An electron bound to a bare nucleus of charge $Z=2$ has exactly known orbitals. The projector augmented-wave (PAW) method stores smooth partners instead, here polynomials matched to the true orbital in value, slope and curvature at a radius $r_c$. A one-centre part then restores what was smoothed away. You have to choose $r_c$ for a program that computes light absorption, which depends on gradient matrix elements between orbitals.

**1. You want a stored 2s function that never changes sign. Which of the three radii in panel (a) do you take?**

Teal fails: it joins the black curve before the black curve's zero, so the sign change survives outside the sphere. Magenta encloses that zero and still fails. It must reach its square below the axis while heading downwards, so traced back inwards it climbs through zero. Enclosing the node is not enough. Yellow works: it joins where the black curve is flat, rises only gently towards the nucleus, and stays negative.

**2. Your program lacks the one-centre part. How large may $r_c$ be if the 3s–2p$_z$ element must be right to 10%?**

In panel (b), follow the blue-violet dashed curve to the dotted line. Within reading accuracy, they meet at one of the coloured markers, and its radius is your limit. The radius chosen in question 1 is hopeless here: its marker on the same curve lies above the upper grey line, so the error exceeds the whole element.

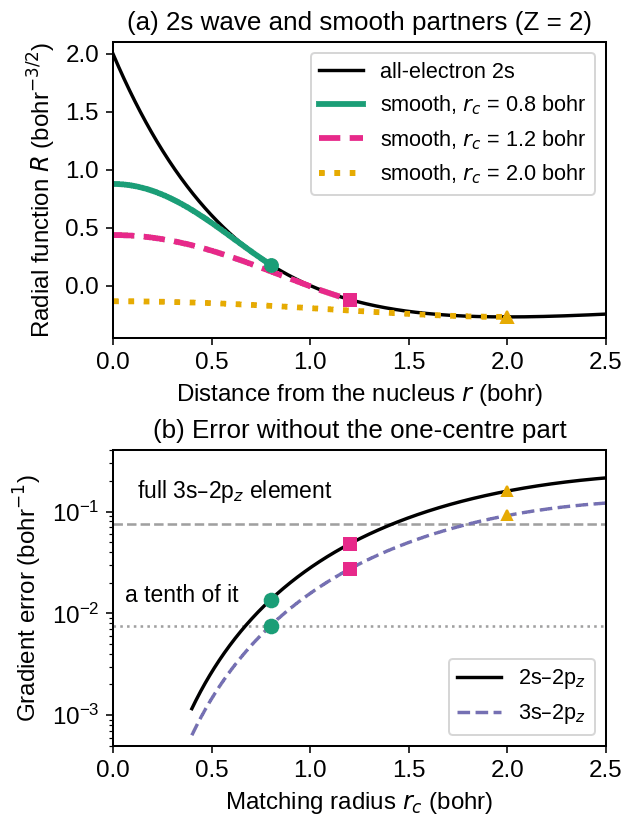

**3. Now the absorption strength, not the element, must be right to 10%. What is the new limit?**

At a fixed transition energy, the strength goes as the square of the element. For this pair, the smooth part and the one-centre part have opposite signs, so leaving out the latter makes the element too large, by a factor $1+x$. The limit from question 2, $x=0.10$, would give $1.10^2=1.21$, an excess of 21%. You need

$$(1+x)^2\le 1.10,\qquad x\le 0.049 .$$

The upper grey line stands at about $0.075\ \text{bohr}^{-1}$, so the permitted error is $0.049\times0.075\approx0.0037\ \text{bohr}^{-1}$. The dashed curve has that height near $r_c=0.65$ bohr. The curve is so steep here that halving the error costs only a modest reduction in radius.

**4. Is it better to shrink the sphere to 0.65 bohr, or to program the one-centre part and keep 2.0 bohr?**

Suppose the smooth functions are expanded in plane waves. As a rough rule, the largest wavevector needed grows as $1/r_c$, and the number of plane waves as its cube. The small sphere then costs

$$\left(\frac{2.0}{0.65}\right)^3\approx 29$$

times as many plane waves. With the one-centre part included, the element in this model is exact at every $r_c$, so panel (b) no longer limits the radius. Program the correction and take 2.0 bohr, provided that the atoms leave room: equal spheres of this size must not overlap, so the nuclei must be at least 4 bohr apart. In a solid, the atomic functions used must also represent the smooth state well inside the sphere, a condition that this one-atom model meets by construction.

**5. Which pair of orbitals and which marked radius make the sharpest first test of your new code?**

Take 2s–2p$_z$ at the yellow triangles. In a pure Coulomb potential these two states have the same energy, and the gradient element between bound states is proportional to their energy difference. The correct answer is therefore zero, and the solid black curve is entirely false signal. A large radius makes that signal large, and its size tells you what went wrong:

- Zero: the two parts cancel, as they should.
- The height of the upper yellow triangle: the one-centre part is missing.
- Twice that height: it was added with the wrong sign.

A program that returns zero for everything would also pass, so run 3s–2p$_z$ next. Its magnitude must land on the upper grey line, whichever $r_c$ you choose.